\section{When does a mixed organic film overshoot?}

Two airborne organic species compete for one set of surface sites that is clean at time $t=0$. Species 1 adsorbs at rate $a_1$ per vacant site and desorbs at rate $d_1$ per occupied site; species 2 has the rates $a_2$ and $d_2$. With $a_1,a_2>0$, $d_1,d_2\ge 0$ and all four rates constant, the coverage of species 1 passes through a maximum at a finite time if and only if
\begin{equation}
d_1>d_2 ,
\label{crit}
\end{equation}
and the maximum then lies at
\begin{equation}
t^*=\frac{1}{p-m}\,\ln\frac{p-d_2}{m-d_2},
\label{tstar}
\end{equation}
where $p>m$ are the two relaxation rates of the film, defined below. The adsorption rates help to set the time of the maximum, but they do not enter the criterion.

The system used on this page is a model oxidised silicon wafer in cleanroom air. Species 1 stands for a cyclic siloxane and species 2 for an organophosphate. Their rates are model parameters, so the numbers below describe the model and not two particular compounds.

\section{Model and conventions}

Let $\theta_1$ and $\theta_2$ be the fractions of sites held by the two species, and let $s=1-\theta_1-\theta_2$ be the vacant fraction. Each molecule takes one site, all sites are equivalent, and a molecule's desorption rate does not depend on its neighbours. The gas concentrations and the temperature are held fixed, and the concentrations are absorbed into $a_1$ and $a_2$. The balances are
\begin{equation}
\dot\theta_1=a_1 s-d_1\theta_1,\qquad
\dot\theta_2=a_2 s-d_2\theta_2,
\label{model}
\end{equation}
with $\theta_1(0)=\theta_2(0)=0$. A dot denotes a time derivative. All rates have the unit s$^{-1}$.

Write $r_i=\dot\theta_i$ for the net uptake rate of species $i$. Since $\dot s=-(r_1+r_2)$, differentiating the balances gives
\begin{equation}
\dot r_1=-(a_1+d_1)r_1-a_1r_2,\qquad
\dot r_2=-a_2r_1-(a_2+d_2)r_2 .
\label{rates}
\end{equation}
The surface starts clean, so $s(0)=1$ and
\begin{equation}
r_1(0)=a_1,\qquad r_2(0)=a_2 .
\label{init}
\end{equation}

A solution of (\ref{rates}) in which both rates vary as $e^{-\lambda t}$ requires $f(\lambda)=0$, where
\begin{equation}
f(\lambda)=(\lambda-a_1-d_1)(\lambda-a_2-d_2)-a_1a_2 .
\label{f}
\end{equation}
The relaxation rates $p$ and $m$ are the roots of $f$. Expanding (\ref{f}) gives their sum and product:
\begin{equation}
p+m=a_1+a_2+d_1+d_2,\qquad
pm=a_1d_2+a_2d_1+d_1d_2 .
\label{vieta}
\end{equation}
The discriminant of $f$ is $(a_1+d_1-a_2-d_2)^2+4a_1a_2$. It is positive because $a_1a_2>0$, so the roots are real and distinct. Collecting the terms of (\ref{f}) in another order gives a form that both derivations use:
\begin{equation}
f(\lambda)=(\lambda-d_1)(\lambda-d_2)-a_1(\lambda-d_2)-a_2(\lambda-d_1).
\label{f2}
\end{equation}

A maximum of $\theta_1$ at a finite time $t>0$ requires $r_1=0$ there, with $r_1$ positive before and negative after. The task is therefore to find the sign changes of $r_1$.

\section{First derivation: superposed relaxation modes}

\subsection{The uptake rate in closed form}

The first equation of (\ref{rates}) gives $a_1r_2=-\dot r_1-(a_1+d_1)r_1$. Differentiate that same equation, insert $\dot r_2$ from the second, and then eliminate $r_2$. The result is
\begin{equation}
\ddot r_1+(p+m)\,\dot r_1+pm\,r_1=0 .
\label{second}
\end{equation}
Because $p\ne m$, its general solution is
\begin{equation}
r_1(t)=A e^{-pt}+B e^{-mt}.
\label{general}
\end{equation}
The two constants follow from the starting values. From (\ref{init}), $A+B=a_1$. From (\ref{rates}) at $t=0$,
\begin{equation}
\dot r_1(0)=-a_1(a_1+a_2+d_1)=-a_1(p+m-d_2),
\label{slope}
\end{equation}
so $pA+mB=a_1(p+m-d_2)$. Solving the pair gives
\begin{equation}
A=\frac{a_1(p-d_2)}{p-m},\qquad
B=-\frac{a_1(m-d_2)}{p-m},
\label{AB}
\end{equation}
and therefore
\begin{equation}
r_1(t)=\frac{a_1e^{-pt}}{p-m}\left[(p-d_2)-(m-d_2)e^{(p-m)t}\right].
\label{r1}
\end{equation}
The prefactor is positive. The sign of $r_1$ is the sign of the bracket, and this depends on where $d_2$ lies relative to $p$ and $m$.

\subsection{Locating the desorption rate between the roots}

Put $\lambda=d_2$ in (\ref{f2}). Since $f(\lambda)=(\lambda-p)(\lambda-m)$,
\begin{equation}
(p-d_2)(m-d_2)=a_2(d_1-d_2).
\label{prod}
\end{equation}
From (\ref{vieta}),
\begin{equation}
(p-d_2)+(m-d_2)=a_1+a_2+d_1-d_2 .
\label{sum}
\end{equation}
Three cases cover all possibilities.

\begin{itemize}
\item \textbf{$d_1>d_2$.} The product (\ref{prod}) and the sum (\ref{sum}) are both positive, so $p-d_2>m-d_2>0$. The bracket in (\ref{r1}) starts at $p-m>0$ and decreases strictly without bound. It has one zero, at the time (\ref{tstar}). This time is positive because the argument of the logarithm exceeds 1. The coverage $\theta_1$ rises before $t^*$ and falls after it.
\item \textbf{$d_1=d_2$.} The product is zero and the sum is $a_1+a_2$. Hence $m=d_2$ and $p-d_2=a_1+a_2$. The bracket stays at $a_1+a_2$, and $\theta_1$ rises at every finite time.
\item \textbf{$d_1<d_2$.} The product is negative, so $m<d_2<p$. Both terms of the bracket are positive, and $\theta_1$ again rises at every finite time.
\end{itemize}

This proves the criterion (\ref{crit}) and the time (\ref{tstar}).

\subsection{Height of the maximum}

The same closed form gives the peak coverage. For $d_1>d_2$, (\ref{vieta}) gives $pm\ge a_2d_1>0$, so both relaxation rates are positive and the film approaches a steady state. Setting the derivatives in (\ref{model}) to zero gives
\begin{equation}
\theta_1(\infty)=\frac{a_1d_2}{pm},\qquad
\theta_2(\infty)=\frac{a_2d_1}{pm}.
\label{steady}
\end{equation}
At the maximum, $(p-d_2)e^{-pt^*}=(m-d_2)e^{-mt^*}$. Integrating (\ref{r1}) from $t^*$ to infinity with this equality gives
\begin{equation}
\theta_1(\infty)-\theta_1(t^*)
=\frac{a_1(p-d_2)e^{-pt^*}}{p-m}\left(\frac1p-\frac1m\right),
\label{drop}
\end{equation}
and hence
\begin{equation}
\theta_1(t^*)=\frac{a_1d_2}{pm}+\frac{a_1(p-d_2)}{pm}\,e^{-pt^*}.
\label{peak}
\end{equation}
The second term is the overshoot above the steady coverage.

\section{Second derivation: the ratio of scaled uptake rates}

This derivation does not solve for the coverages. It follows one ratio, whose sign change marks the maximum.

\subsection{An equation for the ratio}

Define $x_i=r_i/a_i$. By (\ref{init}), $x_1(0)=x_2(0)=1$, and (\ref{rates}) becomes
\begin{equation}
\dot x_i=-(a_1x_1+a_2x_2)-d_ix_i,\qquad i=1,2 .
\label{x}
\end{equation}
The loss of vacant sites enters both equations through the same term. The equations differ in their desorption terms. Let $y=x_1/x_2$ and $\delta=d_1-d_2$. The quotient rule gives
\begin{equation}
\dot y=g(y),\qquad
g(y)=(y-1)(a_1y+a_2)-\delta y,\qquad y(0)=1 .
\label{riccati}
\end{equation}

\subsection{The faster desorber overshoots}

Take $\delta>0$. At the two ends of the interval from $-a_2/a_1$ to 1,
\begin{equation}
g(1)=-\delta<0,\qquad
g(-a_2/a_1)=\frac{\delta a_2}{a_1}>0 .
\label{barrier}
\end{equation}
A solution that starts at $y=1$ moves into this interval and cannot leave it. It therefore exists for all $t\ge0$. With this $y(t)$, form
\begin{equation}
x_2(t)=\exp\left[-\int_0^t\left(a_1y(t')+a_2+d_2\right)dt'\right],\qquad x_1=y\,x_2 .
\label{build}
\end{equation}
Differentiation shows that these functions satisfy (\ref{x}), and both equal 1 at $t=0$. A linear system with given starting values has one solution, so they are the scaled uptake rates. In particular $x_2>0$ at every finite time, which justifies the division by $x_2$. The sign of $r_1$ is the sign of $y$.

For $0\le y\le1$,
\begin{equation}
-g(y)=(1-y)(a_1y+a_2)+\delta y>0 .
\label{minusg}
\end{equation}
This continuous function has a positive minimum on the closed interval, so $y$ falls from 1 to 0 in a finite time. At $y=0$ its slope is $-a_2<0$, so $y$ crosses to negative values and cannot return through zero. Species 1 thus has one maximum.

\subsection{The slower desorber does not overshoot}

For $\delta<0$, exchange the labels of the two species. The argument just given shows that the scaled uptake rate of the slower desorber stays positive. That species is now species 1, so $\theta_1$ has no maximum at a finite time. For $\delta=0$, the constant $y=1$ solves (\ref{riccati}), and $x_1=x_2=e^{-(a_1+a_2+d_2)t}$ is positive. This completes the second proof of (\ref{crit}).

\subsection{The time of the maximum}

For $\delta>0$, separating variables in (\ref{riccati}) gives
\begin{equation}
t^*=\int_0^1\frac{dy}{(1-y)(a_1y+a_2)+\delta y}.
\label{integral}
\end{equation}
To evaluate it, use the variable $\lambda=a_1y+a_2+d_2$, which is the momentary decay rate of $x_2$. Set $u=\lambda-d_2=a_1y+a_2$. Then $\lambda-d_1=u-\delta$, and (\ref{f2}) becomes
\begin{equation}
f(\lambda)=u(u-a_1-a_2)-\delta(u-a_2)=a_1g(y).
\label{map}
\end{equation}
On the integration range $g<0$, hence $f<0$, so the whole closed range of $\lambda$ lies between $m$ and $p$. With $d\lambda=a_1\,dy$,
\begin{equation}
t^*=\int_{a_2+d_2}^{a_1+a_2+d_2}\frac{d\lambda}{(p-\lambda)(\lambda-m)}
=\frac{1}{p-m}\left[\ln\frac{\lambda-m}{p-\lambda}\right]_{a_2+d_2}^{a_1+a_2+d_2}.
\label{lamint}
\end{equation}
The upper limit equals $p+m-d_1$ by (\ref{vieta}). Inserting the limits gives
\begin{equation}
t^*=\frac{1}{p-m}\ln\frac{(p-d_1)(p-a_2-d_2)}{(d_1-m)(a_2+d_2-m)} .
\label{raw}
\end{equation}
All four factors are positive because both limits lie between $m$ and $p$. The conditions $f(p)=0$ and $f(m)=0$, written with (\ref{f2}), are
\begin{equation}
(p-d_1)(p-a_2-d_2)=a_1(p-d_2),
\label{idp}
\end{equation}
\begin{equation}
(d_1-m)(a_2+d_2-m)=a_1(m-d_2).
\label{idm}
\end{equation}
The second relation also shows that $m>d_2$. Dividing the first by the second turns (\ref{raw}) into (\ref{tstar}).

\section{What the two forms of the time show}

\textbf{Dependence on the rates.} The integral (\ref{integral}) contains the desorption rates through their difference. Adding the same amount to $d_1$ and $d_2$ leaves $t^*$ unchanged. Raising $a_1$, $a_2$ or $d_1-d_2$, with the other two fixed, increases the denominator inside the integration range and makes the maximum earlier.

\textbf{Nearly equal desorption rates.} Equation (\ref{prod}) removes the small difference $m-d_2$ from (\ref{tstar}):
\begin{equation}
t^*=\frac{1}{p-m}\ln\frac{(p-d_2)^2}{a_2(d_1-d_2)} .
\label{stable}
\end{equation}
As $d_1$ approaches $d_2$ from above, $p-d_2$ and $p-m$ both tend to $a_1+a_2$. The leading form is
\begin{equation}
t^*\simeq\frac{1}{a_1+a_2}\ln\frac{(a_1+a_2)^2}{a_2(d_1-d_2)} ,
\label{near}
\end{equation}
so the maximum moves to infinite time logarithmically.

\textbf{Total coverage.} For $d_1>d_2$, the total uptake rate is $r_1+r_2=x_2(a_1y+a_2)$. It is positive because $y>-a_2/a_1$. After $t^*$, species 2 therefore gains more sites per unit time than species 1 loses. The total coverage rises at every finite time, even while the coverage of species 1 falls.

\section{Worked example}

For the model wafer, take assumed adsorption rates $a_1=$ 2 × 10⁻⁴ s$^{-1}$ for the siloxane and $a_2=$ 2 × 10⁻⁵ s$^{-1}$ for the organophosphate. The assumed desorption rates are $d_1=$ 10⁻⁴ s$^{-1}$ and $d_2=$ 2 × 10⁻⁶ s$^{-1}$. Since $d_1>d_2$, the siloxane coverage must pass through a maximum.

The siloxane coverage rises to a maximum at $t^*$ and then falls, while the organophosphate coverage and the total coverage keep rising. All three are plotted against time on a logarithmic axis, for an initially clean surface and the four rates just given.

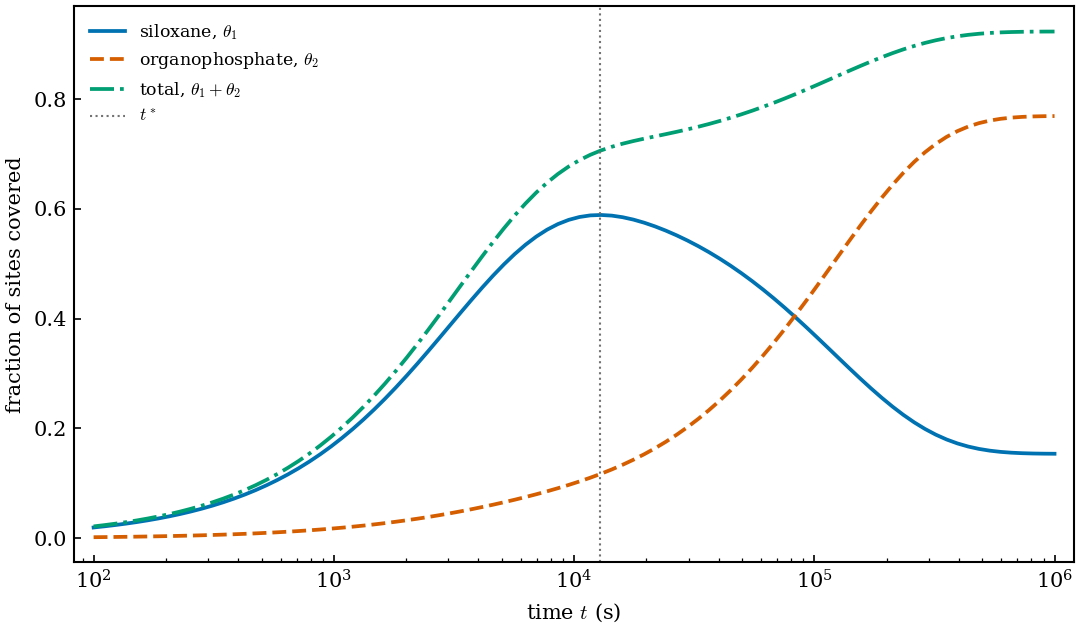

\begin{enumerate}
\item The sum and product (\ref{vieta}) give $p=$ 3.14 × 10⁻⁴ s$^{-1}$ and $m=$ 8.29 × 10⁻⁶ s$^{-1}$. Here $m>d_2$, as the criterion requires.
\item Equation (\ref{tstar}) puts the maximum at $t^*=$ 1.28 × 10⁴ s.
\item Equation (\ref{peak}) gives a peak siloxane coverage of 0.589.
\item Equation (\ref{steady}) gives final coverages of 0.154 for the siloxane and 0.769 for the organophosphate.
\end{enumerate}

Now add an assumed 5 × 10⁻⁵ s$^{-1}$ to both desorption rates. The maximum stays at 1.28 × 10⁴ s, as (\ref{integral}) requires, while the peak siloxane coverage changes to 0.519. The reduction follows from (\ref{x}): a common increase $c$ multiplies both $x_1$ and $x_2$ by $e^{-ct}$, so less siloxane has accumulated by the unchanged time $t^*$.

\section{What each route assumes}

\subsection{Shared premises}

Both routes use the balances (\ref{model}), constant rates and a clean start.

\begin{itemize}
\item \textbf{Constant adsorption rates.} If $a_i$ varied in time, differentiating (\ref{model}) would add a term $\dot a_i s$ to (\ref{rates}).
\item \textbf{Clean start.} This gives $r_i(0)=a_i$. If instead species 1 alone covered a fraction $\theta_0$ at the start, then $r_1(0)=a_1-(a_1+d_1)\theta_0$. For $\theta_0>a_1/(a_1+d_1)$ its coverage would fall from the outset.
\item \textbf{A real competitor.} The condition $a_2>0$ is needed. With $a_2=0$ and a clean start, species 2 stays absent and $r_1=a_1e^{-(a_1+d_1)t}>0$. Species 1 then has no maximum, whatever the value of $d_2$.
\end{itemize}

\subsection{First route}

The mode derivation also needs the balances to be linear in the coverages, since it writes $r_1$ as a sum of two exponentials. It needs $p\ne m$, which follows from $a_1a_2>0$. In return it gives the full time course and the height of the maximum.

\subsection{Second route}

The ratio derivation needs $x_2$ to stay positive while $y$ is in use, which (\ref{build}) proves for $d_1>d_2$. Its evaluation of $t^*$ uses the linear vacancy law $s=1-\theta_1-\theta_2$. Its sign argument needs less.

To see this, replace $s$ in (\ref{model}) by a smooth function $\varphi(\theta_1+\theta_2)$ with $\varphi(0)=1$. Let $\kappa=-\varphi'$, evaluated along the run, and suppose that the solution exists for all time with $\kappa$ no smaller than some positive constant $\kappa_0$. The common term in (\ref{x}) is then multiplied by $\kappa$, and
\begin{equation}
\dot y=\kappa(y-1)(a_1y+a_2)-\delta y .
\label{kappa}
\end{equation}
The slopes at $y=1$ and $y=-a_2/a_1$ are those in (\ref{barrier}), and the slope at $y=0$ is $-\kappa a_2<0$. For $\delta>0$ and $0\le y\le1$,
\begin{equation}
-\dot y\ge\kappa_0(1-y)(a_1y+a_2)+\delta y>0 ,
\label{bound}
\end{equation}
so $y$ still reaches zero in a finite time and crosses it once. The cases $\delta=0$ and $\delta<0$ follow as before. Under these premises the criterion $d_1>d_2$ survives a nonlinear vacancy law, while the time formula (\ref{tstar}) belongs to the linear law with $\kappa=1$.